Constant logarithmic width of the silicon oxynitride field

Premises and scales

I treat a nitride film at T = 1400 K under 1 bar N₂. Si, Si₃N₄, Si₂N₂O and SiO₂ are pure condensed phases at unit activity, the gases are ideal, and equilibrium holds. Until the high-pressure section, I take the solids' chemical potentials as independent of pressure. With p° = 1 bar, I write x = p(O₂)/p° and y = p(N₂)/p°.

The two boundaries of the oxynitride field are

(a) 2 Si₃N₄ + 3/2 O₂ = 3 Si₂N₂O + N₂
(b) Si₂N₂O + 3/2 O₂ = 2 SiO₂ + N₂

Each has an equilibrium constant of the form y/x^(3/2), so

x_a = (y/K_a)^(2/3), x_b = (y/K_b)^(2/3).

Subtracting (b) from (a) gives twice the reaction

Si₃N₄ + SiO₂ = 2 Si₂N₂O, with constant K.

Hence K_a/K_b = K², and the width ratio is

r = x_b/x_a = K^(4/3).

Dimensional analysis shows what can enter. Each boundary reads p(O₂) = p°^(1/3) p(N₂)^(2/3) times a pure number. The ratio cancels both pressures. With A = −ΔG° for the K reaction, one group remains, A/RT:

ln r = (4/3) A/(RT).

Small and large K

Raising x drives (a) and (b) to the right. The oxynitride therefore has a field if x_b > x_a, which means K > 1. For K < 1 it has none, and r no longer measures a field width.

Just above the threshold, I set K = 1 + d and expand:

r = 1 + (4/3)d + (2/9)d² + …

For large K the width grows as K^(4/3). I place the crossover at ln r = 1, or A = 3RT/4, which is 8.73 kJ/mol at this temperature.

Small and large T

I take A = h + sT with constant h = −ΔH° and s = ΔS°, both positive. At nitrogen pressures where Si is absent,

ln r = (4/3)(s/R)(1 + T_c/T), T_c = h/s.

For T ≫ T_c the width tends to (4/3)(s/R), with relative correction T_c/T. For T ≪ T_c it follows (4/3)h/(RT), with relative correction T/T_c. The two contributions are equal at T_c. Heating narrows the field, since d(ln r)/dT = −(4/3)h/(RT²).

Small p(N₂): the constant width ends

Silicon enters through

(c) Si₃N₄ = 3 Si + 2 N₂, K_c = y².

Below y* = K_c^(1/2), Si replaces Si₃N₄ as the neighbour of the oxynitride. The lower boundary becomes

(d) 2 Si + N₂ + 1/2 O₂ = Si₂N₂O, x_d = 1/(K_d² y²).

Three times (d) equals (a) minus twice (c), so K_d³ = K_a/K_c². Substitution gives

r = K^(4/3) (y/y*)^(8/3) for y ≤ y*.

This joins the constant value at y*, where the logarithmic slope jumps from 8/3 to 0. Just below the corner, y = y*(1 − δ) gives r = K^(4/3)(1 − 8δ/3 + …). The field closes at r = 1:

y₀ = y* K^(−1/2).

Just above closure, y = y₀(1 + ε) gives r = 1 + 8ε/3 + …

Large pressure

Now I let the solids have constant molar volumes, with Δv = 2v(Si₂N₂O) − v(Si₃N₄) − v(SiO₂) > 0. At total pressure P, A becomes A − Δv(P − p°). Both boundaries share the same N₂ fugacity. If O₂ is dilute enough to have the same fugacity coefficient at both, its pressure ratio is

ln r(P) = 4[A − Δv(P − p°)]/(3RT).

The leading factor is 1 − 4Δv(P − p°)/(3RT). The ratio has fallen by a factor e after a pressure rise of 3RT/(4Δv), and this model closes the field at P − p° = A/Δv.

Numbers for the anneal

These are results of a model with assumed parameters: h = 6 kJ/mol, s = 10 J/(mol K), −ΔG°_b = 800 kJ/mol, ΔG°_c = 300 kJ/mol and Δv = 2 cm³/mol. The two reaction energies apply at 1400 K.

K = 5.57
r = 9.88, or 0.995 decades
Si₃N₄/Si₂N₂O boundary: p(O₂) = 1.28 × 10⁻²¹ bar
Si₂N₂O/SiO₂ boundary: p(O₂) = 1.26 × 10⁻²⁰ bar
Onset of constant width: p(N₂) = 2.53 × 10⁻⁶ bar
Low-pressure closure: p(N₂) = 1.07 × 10⁻⁶ bar
Thermal crossover: T_c = 600 K
High-temperature limit of the width: 0.696 decades
Pressure rise for a factor e: 4.37 × 10⁴ bar
Pressure rise for closure: 1.00 × 10⁵ bar

The anneal lies above the onset pressure, so the constant-width law applies. In this model the nitride film is stable against oxynitride below the first O₂ pressure. Between the two O₂ pressures Si₂N₂O is the stable phase, and above the second it is SiO₂. Changing p(N₂) within the constant-width range moves both limits by the same factor and leaves r unchanged.

Over what range of p(N₂) does the oxynitride field keep its width? The plot shows the O₂ pressures that bound the field against p(N₂), at T = 1400 K and with h, s, −ΔG°_b and ΔG°_c as assumed above. Above p(N₂) = 2.53 × 10⁻⁶ bar the two lines run parallel, 0.995 decades apart; below it they converge and meet at 1.07 × 10⁻⁶ bar, where the field closes and a single boundary between Si and SiO₂ remains.

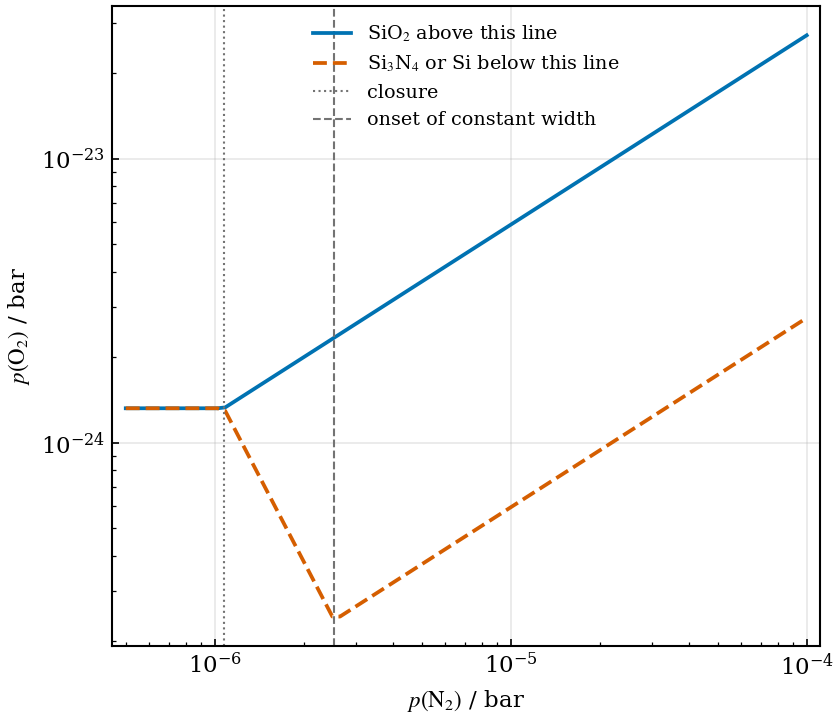

